FLOATING Cu FILL BETWEEN SIGNAL LINES: SOLUTION KEY

QUESTION

Cu signal lines run on an upper and a lower wiring level. Neutral, unconnected Cu fill islands lie on the level between them. All remaining conductors are held at potential zero and are called ground. Eliminate the fill from the capacitance matrix, and compare floating fill with grounded fill of the same shape.
(a) Derive the result by charge balance.
(b) Derive it independently from the field energy.
(c) State what each route assumes.
(d) Evaluate a model with two lines and two islands.
(e) Decide whether the comparison extends to two lines that switch in opposite directions.

CONVENTIONS

S denotes the signal lines, with indices i, j. F denotes the fill islands, with indices f, g. Index 0 is ground, and a, b stand for any line or island. Each piece of Cu is an ideal conductor, so it has one potential V_a and carries a total free charge Q_a. The Maxwell capacitance matrix C is defined by Q = C V, in blocks

Q_S = C_SS V_S + C_SF V_F
Q_F = C_FS V_S + C_FF V_F.

The total capacitance of line i is the diagonal element C_ii: its charge per volt when all other signal lines are at zero. The coupling between lines i and j is K_ij = −C_ij for i ≠ j. With grounded fill (V_F = 0) the matrix of the lines is C_SS. With floating fill each island has Q_f = 0, and the matrix of the lines is called C_eff.

RESULT TO BE SHOWN

C_eff = C_SS − C_SF C_FF⁻¹ C_FS

(C_eff)_ii ≤ (C_SS)_ii for every line i
(K_eff)_ij ≥ K_ij for every pair i ≠ j

Floating the fill never raises a total capacitance and never lowers a coupling, relative to grounding it.

(a) FIRST ROUTE: CHARGE BALANCE

Step A1. The network.
Represent the conductors by partial capacitances c_ab = c_ba ≥ 0 between them and c_a0 ≥ 0 to ground. The charge on conductor a is

Q_a = c_a0 V_a + Σ_(b≠a) c_ab (V_a − V_b).

Reading off the coefficients gives

C_ab = −c_ab for a ≠ b,
C_aa = c_a0 + Σ_(b≠a) c_ab.

Assume further that each island has a positive partial capacitance to at least one signal line or to ground.

Step A2. C_FF has an inverse without negative elements.
Write d_f = C_ff, let D be the diagonal matrix of the d_f, and let N hold the partial capacitances c_fg between different islands. Then

C_FF = D − N = D (I − B), with B = D⁻¹ N.

The elements of B are non-negative. The sum of row f is

Σ_(g≠f) c_fg / d_f < 1,

because d_f contains these same terms plus the positive capacitance to lines or ground. The largest row sum is a matrix norm. It is below 1, so the geometric series converges:

C_FF⁻¹ = (I + B + B² + …) D⁻¹.

Every term has non-negative elements, and so has the sum. The first term also gives (C_FF⁻¹)_ff ≥ 1/d_f.

Step A3. Elimination.
Neutrality sets Q_F = 0 in the second block equation:

V_F = −C_FF⁻¹ C_FS V_S.

Insert this in the first block equation:

Q_S = (C_SS − C_SF C_FF⁻¹ C_FS) V_S.

The bracket is C_eff, the Schur complement of C_FF in C.

Step A4. Comparison.
Define X = C_SF C_FF⁻¹ C_FS, so that C_eff = C_SS − X. Both outer factors have elements −c_if, and the two minus signs cancel:

X_ij = Σ_f Σ_g c_if (C_FF⁻¹)_fg c_gj ≥ 0.

For i = j this gives (C_eff)_ii = C_ii − X_ii ≤ C_ii. For i ≠ j it gives (K_eff)_ij = K_ij + X_ij ≥ K_ij. Both inequalities are proved.

The total capacitance falls strictly if line i couples to any island f, since the bound in step A2 gives X_ii ≥ c_if²/d_f > 0.

(b) SECOND ROUTE: MINIMUM OF THE FIELD ENERGY

This route starts from the potential φ(r) in the dielectric. It uses neither the partial capacitances nor their signs.

Step B1. Energy and charge.
Let the dielectric fill a bounded, connected region that touches ground, with a positive permittivity ε(r). Define

E[φ] = ½ ∫ ε |∇φ|² dV.

Let n be the surface normal pointing from a conductor into the dielectric. The free charge on conductor a is then Q_a = −∮ ε ∂φ/∂n dA. Take a function η that equals a constant η_a on each conductor and zero on ground. The divergence theorem gives

∫ ε ∇φ·∇η dV = −∫ η ∇·(ε∇φ) dV + Σ_a η_a Q_a.   (1)

Step B2. Floating fill as a free minimum.
Fix φ = V_i on each line and φ = 0 on ground. Require φ to be constant on each island, but leave that constant free. At the minimum of E, the left side of (1) vanishes for every η that is zero on the lines and constant on each island. Choosing η zero on all conductors gives ∇·(ε∇φ) = 0. Choosing η nonzero on one island then gives Q_f = 0. The free minimum is therefore the field of neutral floating fill.

The minimum is unique. If φ₁ and φ₂ both attain it, their average is also admissible, and

E[(φ₁+φ₂)/2] = ½E[φ₁] + ½E[φ₂] − E[(φ₁−φ₂)/2].

The last term must vanish, or the average would lie below the minimum. So φ₁ − φ₂ is constant throughout the connected dielectric, and it is zero at ground. The same argument holds when the island potentials are fixed.

Step B3. The energy as a quadratic form.
Let u_a be the field with potential 1 on conductor a and 0 on all others, islands included. For given potentials of all conductors the field is φ = Σ_b V_b u_b. Put η = u_a in (1):

Q_a = Σ_b C_ab V_b, with C_ab = ∫ ε ∇u_a·∇u_b dV.

Thus C is symmetric and E = ½ VᵀCV. This energy vanishes only if φ is constant, hence zero, hence V = 0. So C is positive definite, and so is its block C_FF.

Step B4. Minimise over the island potentials.
Put V_F* = −C_FF⁻¹ C_FS V_S and complete the square:

E = ½ V_Sᵀ (C_SS − C_SF C_FF⁻¹ C_FS) V_S + ½ (V_F − V_F*)ᵀ C_FF (V_F − V_F*).

The second term is non-negative and vanishes at V_F = V_F*. The minimum energy is the first term.

To identify its matrix with C_eff, let w_i be the floating-fill field with line i at 1 and the other lines at 0. Put φ = w_j and η = w_i in (1). The islands contribute nothing because their charges vanish, so

(C_eff)_ij = ∫ ε ∇w_i·∇w_j dV.

The minimum energy is therefore also ½ V_Sᵀ C_eff V_S for every V_S. Two symmetric matrices with the same quadratic form are equal, which gives the Schur complement again.

Step B5. Total capacitance.
Set line i to 1 and the other lines to 0. Then ½(C_eff)_ii is the minimum over V_F, while ½C_ii is the energy at the particular choice V_F = 0. A minimum does not exceed a particular value, so (C_eff)_ii ≤ C_ii.

Step B6. Coupling.
Set line j to 1 and the other lines to 0. The function |w_j| satisfies the same conditions as w_j and has the same energy, since the gradient changes at most its sign. Uniqueness gives w_j = |w_j| ≥ 0. Hence each island potential v_f is non-negative.

Now subtract the grounded-fill field: χ = w_j − u_j. It satisfies ∇·(ε∇χ) = 0, is zero on all lines and on ground, and equals v_f ≥ 0 on the islands. It is the unique energy minimum for these fixed values, because adding any η that vanishes on all conductors adds E[η] to the energy. The argument with the absolute value applies once more and gives χ ≥ 0.

On line i ≠ j, χ starts from zero at the surface and is non-negative outside it, so ∂χ/∂n ≥ 0. The charge on line i due to χ is −∮ ε ∂χ/∂n dA ≤ 0. This charge equals (C_eff)_ij − C_ij. Reversing the sign gives (K_eff)_ij ≥ K_ij.

(c) WHAT EACH ROUTE ASSUMES

Common to both: electrostatics, a linear dielectric with charge-independent permittivity, ideal conductors, zero net charge on each island, and the same geometry for floating and grounded fill.

The first route assumes
– a finite network with symmetric, non-negative partial capacitances;
– a direct positive capacitance from each island to a line or to ground.
It needs no field equation and no energy. The inequalities follow from the signs of matrix elements.

The second route assumes
– a scalar permittivity, piecewise smooth and bounded between two positive constants, with continuous normal displacement at dielectric interfaces;
– a bounded, connected dielectric that touches ground;
– existence of the energy minimum, and surfaces regular enough for the divergence theorem and the normal derivative.
It derives the symmetry of C, which the first route assumes, and the positive definiteness of C, which the first route does not need: its elimination uses the inverse of C_FF from step A2. The inequalities follow from comparing minima and from the sign of the potential.

(d) NUMERICAL MODEL

Line 1 is on the upper level and line 2 on the lower level. Islands 3 and 4 lie between them. The following partial capacitances are assumed, in units of one common reference capacitance:

line to line: c₁₂ = 0.6
line 1 to islands: c₁₃ = 3, c₁₄ = 1.5
line 2 to islands: c₂₃ = 4, c₂₄ = 2.5
island to island: c₃₄ = 0.8
lines to ground: c₁₀ = 4, c₂₀ = 5
islands to ground: c₃₀ = 0.5, c₄₀ = 0.7

The diagonal elements of C_FF are

d₃ = c₁₃ + c₂₃ + c₃₄ + c₃₀ = 8.30
d₄ = c₁₄ + c₂₄ + c₃₄ + c₄₀ = 5.50.

Put line 1 at 1 V and line 2 at 0 V. Neutrality of the islands reads

d₃v₃ − c₃₄v₄ = c₁₃ × 1 V
−c₃₄v₃ + d₄v₄ = c₁₄ × 1 V.

With Δ = d₃d₄ − c₃₄² the solution is

v₃ = (c₁₃d₄ + c₃₄c₁₄)/Δ × 1 V = 0.393 V
v₄ = (c₁₄d₃ + c₃₄c₁₃)/Δ × 1 V = 0.330 V.

The charges on the two lines, divided by 1 V, give

(C_eff)₁₁ = C₁₁ − (c₁₃v₃ + c₁₄v₄)/(1 V)
(K_eff)₁₂ = c₁₂ + (c₂₃v₃ + c₂₄v₄)/(1 V).

Exchanging the roles of the lines gives (C_eff)₂₂. In the same capacitance unit:

Total of line 1: grounded fill 9.10, floating fill 7.43
Total of line 2: grounded fill 12.1, floating fill 8.64
Coupling of lines 1 and 2: grounded fill 0.6, floating fill 3.00

Both totals fall and the coupling rises, as proved.

Check by a different elimination: let P = C⁻¹ for all four conductors. With Q_F = 0, V_S = P_SS Q_S, so C_eff = (P_SS)⁻¹. Inverting the 4 × 4 matrix, keeping the block of the lines and inverting that block reproduces the three floating-fill values.

(e) LINES SWITCHING IN OPPOSITE DIRECTIONS

Let line 1 move by +V and line 2 by −V. The charge supplied to line 1, divided by V, is C₁₁ − C₁₂ = C₁₁ + K₁₂. Changing from grounded to floating fill changes this quantity by

X₁₂ − X₁₁,

a difference of two non-negative terms. For a single island f it becomes

c_1f (c_2f − c_1f) / (c_1f + c_2f + c_f0).

It is positive if line 2 couples more strongly to the island than line 1 does, and negative in the reverse case, provided c_1f > 0.

The model of part (d) shows both signs:

Line 1: grounded fill 9.70, floating fill 10.4
Line 2: grounded fill 12.7, floating fill 11.6

The value rises for line 1 and falls for line 2. The inequality for total capacitance, defined with the other lines at zero, therefore does not extend to opposite switching.

The charge supplied to each line, divided by that line's own voltage, is plotted against the ratio s of the other line's voltage to it, with the partial capacitances of part (d) held fixed. At s = 0 the other line is at zero and floating fill gives the lower value for both lines; at s = −1 the lines switch in opposite directions. For line 1 the two curves cross at s = −0.698, while for line 2 floating fill stays lower over the whole range.

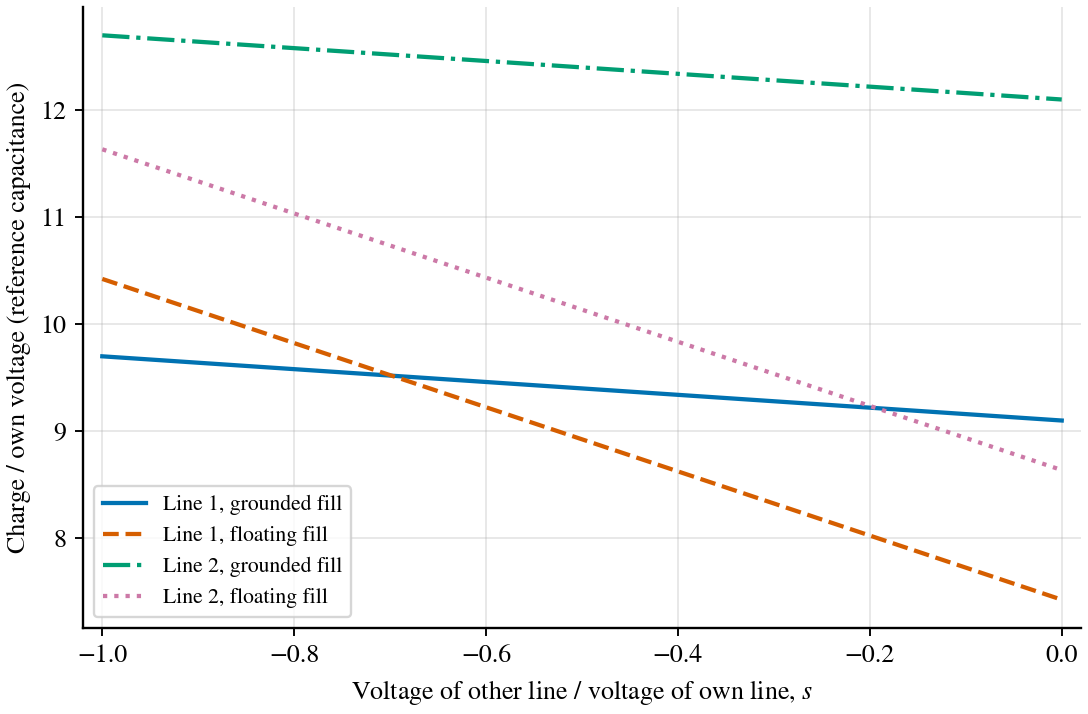

